# Homolysis or heterolysis of a sulfonium cation: which limit lies lower?

**Conventions.** Ar is an aryl group. $G(\mathrm{M})$ is the standard molar free energy of species M at temperature $T$ in one medium. All solutes are ideally dilute and share one concentration scale. The fragments are fully separated, and the counter-anion is free and in the same state before and after the bond breaks. Potentials $E^0$ are reduction potentials against one common reference electrode.

## Problem 1. Remove the parent salt

A sulfonium cation can lose an aryl group in two ways:

$$\text{heterolysis:}\quad \mathrm{Ar_3S^+ \to Ar_2S + Ar^+}$$

$$\text{homolysis:}\quad \mathrm{Ar_3S^+ \to Ar_2S^{\bullet+} + Ar^{\bullet}}$$

Find the difference $\Gamma=\Delta G_{\rm het}-\Delta G_{\rm hom}$. Does it depend on the salt's own free energy, or on whether the salt starts in an excited state?

**Solution.** I write each reaction as products minus reactant:

$$\Delta G_{\rm het}=G(\mathrm{Ar_2S})+G(\mathrm{Ar^+})-G(\mathrm{Ar_3S^+}),$$

$$\Delta G_{\rm hom}=G(\mathrm{Ar_2S^{\bullet+}})+G(\mathrm{Ar^{\bullet}})-G(\mathrm{Ar_3S^+}).$$

The reactant cancels in the difference:

$$\Gamma=G(\mathrm{Ar_2S})+G(\mathrm{Ar^+})-G(\mathrm{Ar_2S^{\bullet+}})-G(\mathrm{Ar^{\bullet}}).$$

If light first lifts the salt to an excited state, $G(\mathrm{Ar_3S^+})$ is replaced by a larger value in both lines. It cancels again. The excitation lowers both reaction free energies by the same amount and leaves $\Gamma$ unchanged.

The expression for $\Gamma$ also has a direct chemical reading. The electron transfer between the fragments,

$$\mathrm{Ar^+ + Ar_2S \to Ar^{\bullet} + Ar_2S^{\bullet+}},$$

has $\Delta G_{\rm et}=-\Gamma$. The two dissociation limits differ by the position of one electron.

## Problem 2. Replace free energies by two potentials

Express $\Gamma$ through $E^0(\mathrm{Ar^+/Ar^\bullet})$ and $E^0(\mathrm{Ar_2S^{\bullet+}/Ar_2S})$, and state the sign rule.

**Solution.** Let $G_e$ be the molar free energy of the electron as fixed by the reference electrode. A one-electron reduction has $\Delta G=-FE^0$, so

$$\mathrm{Ar^+}+e^-\to\mathrm{Ar^\bullet}:\quad G(\mathrm{Ar^\bullet})-G(\mathrm{Ar^+})-G_e=-FE^0(\mathrm{Ar^+/Ar^\bullet}),$$

$$\mathrm{Ar_2S^{\bullet+}}+e^-\to\mathrm{Ar_2S}:\quad G(\mathrm{Ar_2S})-G(\mathrm{Ar_2S^{\bullet+}})-G_e=-FE^0(\mathrm{Ar_2S^{\bullet+}/Ar_2S}).$$

I subtract the first line from the second. The electron term drops out, and the left side becomes $\Gamma$:

$$\boxed{\Gamma=F\left[E^0(\mathrm{Ar^+/Ar^\bullet})-E^0(\mathrm{Ar_2S^{\bullet+}/Ar_2S})\right]}$$

If the aryl cation is the stronger oxidant, $\Gamma>0$ and the homolytic limit lies lower. If the sulfide radical cation is the stronger oxidant, $\Gamma<0$ and the heterolytic limit lies lower. A change of reference electrode adds one constant to both potentials and leaves $\Gamma$ as it was.

The symbol $\mathrm{Ar^+}$ must mean the same spin state in the potential and in the dissociation limit. Suppose the potential refers to a singlet cation, while the triplet lies lower by a molar free energy $\delta$. The gap to the triplet limit is then $\Gamma-\delta$.

## Problem 3. Concentration scale and equilibrium

(a) Does $\Gamma$ depend on the standard concentration $c^\circ$?

(b) Let the separated fragments of one kind of bond exchange electrons until equilibrium, with no other reaction. What fraction $y$ of them ends in the homolytic form?

**Solution.** (a) The chemical potential $\mu=G+RT\ln(c/c^\circ)$ at a given $c$ cannot depend on the scale. Moving from $c^\circ$ to $c^{\circ\prime}$ therefore adds $RT\ln(c^{\circ\prime}/c^\circ)$ to each solute's $G$. Each dissociation turns one solute into two, so both $\Delta G_{\rm het}$ and $\Delta G_{\rm hom}$ rise by this one term. Their difference $\Gamma$ does not change.

(b) Let $c$ be the total concentration of aryl fragments, equal to that of sulfide fragments. Stoichiometry gives

$$[\mathrm{Ar^\bullet}]=[\mathrm{Ar_2S^{\bullet+}}]=yc,\qquad[\mathrm{Ar^+}]=[\mathrm{Ar_2S}]=(1-y)c.$$

With $\Delta G_{\rm et}=-\Gamma$, the equilibrium condition is

$$\frac{y^2}{(1-y)^2}=e^{\Gamma/RT}\quad\Rightarrow\quad y=\frac{1}{1+e^{-\Gamma/2RT}}.$$

The factor 2 in the exponent comes from the two independent fragments on each side. At $\Gamma=0$ the fraction is one half, and it grows with $\Gamma$.

## Problem 4. Carry the potentials from a liquid into the resist

The potentials are known in a liquid of relative permittivity $\varepsilon_l$. The salt sits in a resist of relative permittivity $\varepsilon_r$. How does the gap change?

**Solution.** I treat each singly charged cation as a sphere of radius $a$ in a uniform linear dielectric. All other contributions to the free energies, including those of the neutral fragments, are taken to be equal in the two media. I keep $G_e$ at the value set by the electrode in the liquid.

The field outside the sphere is $e/(4\pi\varepsilon_0\varepsilon r^2)$, where $e$ is the elementary charge. Its energy is

$$\int_a^\infty\frac{\varepsilon_0\varepsilon}{2}\left(\frac{e}{4\pi\varepsilon_0\varepsilon r^2}\right)^2 4\pi r^2\,dr=\frac{e^2}{8\pi\varepsilon_0\varepsilon a}.$$

At constant temperature this is the electrostatic free energy of the surrounding dielectric. I take its difference between resist and liquid, multiply by Avogadro's constant and divide by $F$. The potential of a cation/neutral couple then shifts by

$$E_r-E_l=\frac{b}{a},\qquad b=\frac{e}{8\pi\varepsilon_0}\left(\frac1{\varepsilon_r}-\frac1{\varepsilon_l}\right).$$

With radii $a_+$ for $\mathrm{Ar^+}$ and $a_S$ for $\mathrm{Ar_2S^{\bullet+}}$, the gap in the resist is

$$\Gamma_r=\Gamma_l+Fb\left(\frac1{a_+}-\frac1{a_S}\right).$$

Its slope is

$$\frac{d\Gamma_r}{d\varepsilon_r}=-\frac{Fe}{8\pi\varepsilon_0\varepsilon_r^2}\left(\frac1{a_+}-\frac1{a_S}\right).$$

For $a_+<a_S$ the slope is negative: a more polar resist stabilises the smaller aryl cation more, and the heterolytic limit comes down relative to the homolytic one. In the limit $\varepsilon_r\to\infty$ the gap falls to

$$\Gamma_\infty=\Gamma_l-\frac{Fe}{8\pi\varepsilon_0\varepsilon_l}\left(\frac1{a_+}-\frac1{a_S}\right).$$

If $\Gamma_\infty>0$, no finite permittivity can reverse the order.

## Problem 5. An unsymmetrical salt has two kinds of bond

Let An be methoxyphenyl and Ph phenyl. The cation $\mathrm{AnPh_2S^+}$ can lose either group. Place all four dissociation limits on one scale. Which comparisons can be made from redox potentials alone?

**Solution.** I rewrite the half-reactions of Problem 2 as $G(\mathrm{M^+})=G(\mathrm{M})+FE^0(\mathrm{M^+/M})-G_e$. Each limit contains one cation, so $-G_e$ is common to all four. As zero I choose $G(\mathrm{Ph^\bullet})+G(\mathrm{AnPhS})-G_e$. One more quantity is needed, the free energy $X$ of the neutral exchange

$$\mathrm{Ph^\bullet+AnPhS\to An^\bullet+Ph_2S}.$$

The four limits are then:

| Bond broken | Products | Free energy above the zero |
|---|---|---|
| S–An, homolysis | $\mathrm{An^\bullet+Ph_2S^{\bullet+}}$ | $X+FE^0(\mathrm{Ph_2S^{\bullet+}/Ph_2S})$ |
| S–An, heterolysis | $\mathrm{An^++Ph_2S}$ | $X+FE^0(\mathrm{An^+/An^\bullet})$ |
| S–Ph, homolysis | $\mathrm{Ph^\bullet+AnPhS^{\bullet+}}$ | $FE^0(\mathrm{AnPhS^{\bullet+}/AnPhS})$ |
| S–Ph, heterolysis | $\mathrm{Ph^++AnPhS}$ | $FE^0(\mathrm{Ph^+/Ph^\bullet})$ |

Within one bond $X$ cancels, and the boxed result returns with the potentials of that bond's own fragments:

$$\Gamma_{\rm An}=F\left[E^0(\mathrm{An^+/An^\bullet})-E^0(\mathrm{Ph_2S^{\bullet+}/Ph_2S})\right],$$

$$\Gamma_{\rm Ph}=F\left[E^0(\mathrm{Ph^+/Ph^\bullet})-E^0(\mathrm{AnPhS^{\bullet+}/AnPhS})\right].$$

Between different bonds $X$ stays. For example, S–An heterolysis lies above S–Ph homolysis by

$$X+F\left[E^0(\mathrm{An^+/An^\bullet})-E^0(\mathrm{AnPhS^{\bullet+}/AnPhS})\right].$$

One global statement needs no $X$. If $\Gamma_{\rm An}$ and $\Gamma_{\rm Ph}$ are both positive, each heterolytic limit has a homolytic limit below it. The lowest of the four is then homolytic, whatever the value of $X$.

## Problem 6. The methoxyphenyl diphenylsulfonium salt in a polar resist

Apply the chain to a model of this salt at 298 K. The model's assumed permittivities are 36 for the liquid in which the potentials hold and 8 for the resist. The exchange free energy is assumed to be $X=$ 5 kJ/mol. The potentials in the liquid and the cation radii in the table are assumed too. Find the two gaps, the order of the four limits, and how firmly the signs are fixed.

**Solution.** The last column follows from the shift $b/a$ of Problem 4.

| Couple | Assumed $E^0$ in liquid (V) | Assumed radius (nm) | $E^0$ in resist (V) |
|---|---|---|---|
| $\mathrm{An^+/An^\bullet}$ | 1.7 | 0.32 | 1.919 |
| $\mathrm{Ph_2S^{\bullet+}/Ph_2S}$ | 1.6 | 0.40 | 1.775 |
| $\mathrm{Ph^+/Ph^\bullet}$ | 2.0 | 0.28 | 2.250 |
| $\mathrm{AnPhS^{\bullet+}/AnPhS}$ | 1.4 | 0.42 | 1.567 |

**The two gaps.** For the S–An bond, $\Gamma_{\rm An}=$ 13.9 kJ/mol. For the S–Ph bond, $\Gamma_{\rm Ph}=$ 65.9 kJ/mol. Both are positive, so in this model the homolytic limit lies lower for either bond. By Problem 5 the lowest of all four limits is homolytic for any $X$.

**The order.** With the assumed $X$, I measure each limit from the lowest one:

| Products | Free energy above the lowest limit (kJ/mol) |
|---|---|
| $\mathrm{Ph^\bullet+AnPhS^{\bullet+}}$ | 0 |
| $\mathrm{An^\bullet+Ph_2S^{\bullet+}}$ | 25.1 |
| $\mathrm{An^++Ph_2S}$ | 39.0 |
| $\mathrm{Ph^++AnPhS}$ | 65.9 |

The lowest homolytic limit and the lowest heterolytic limit belong to different bonds. Their separation therefore contains $X$ and is not a gap of the boxed kind. The two homolytic limits would change places if $X$ fell below -20.1 kJ/mol.

**Effect of the medium.** In both bonds the aryl cation has the smaller assumed radius, so each gap shrinks as the resist becomes more polar. The limits for infinite permittivity are 8.4 kJ/mol for S–An and 55.6 kJ/mol for S–Ph. Both are positive: in this model no resist permittivity puts heterolysis below homolysis of the same bond.

The resist permittivity $\varepsilon_r$ is varied in the plot of the two gaps, while the liquid permittivity stays at 36 and the liquid potentials and cation radii keep their values from the table. Both gaps fall steeply at low $\varepsilon_r$, then flatten towards their limits for infinite permittivity and stay above zero.

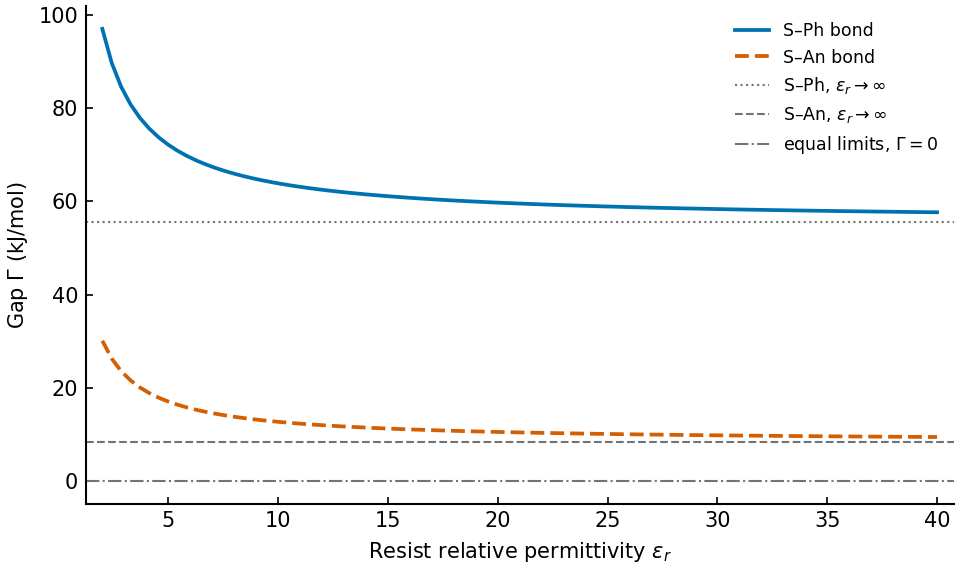

**Effect of errors in the potentials.** Let each potential in the resist be uncertain by at most an assumed 0.05 V. A gap contains two potentials, so it can shift by at most $2F$ times this bound, which is 9.6 kJ/mol. The smaller gap, $\Gamma_{\rm An}$, exceeds that shift and keeps its sign.

**Equilibrium of the fragments.** If separated fragments of the S–An bond alone exchange electrons as in Problem 3, the homolytic fraction is $y=$ 0.943.

For each bond of the salt, two potentials have fixed which dissociation limit lies lower. The comparison between the bonds took one further free energy, that of the neutral aryl exchange.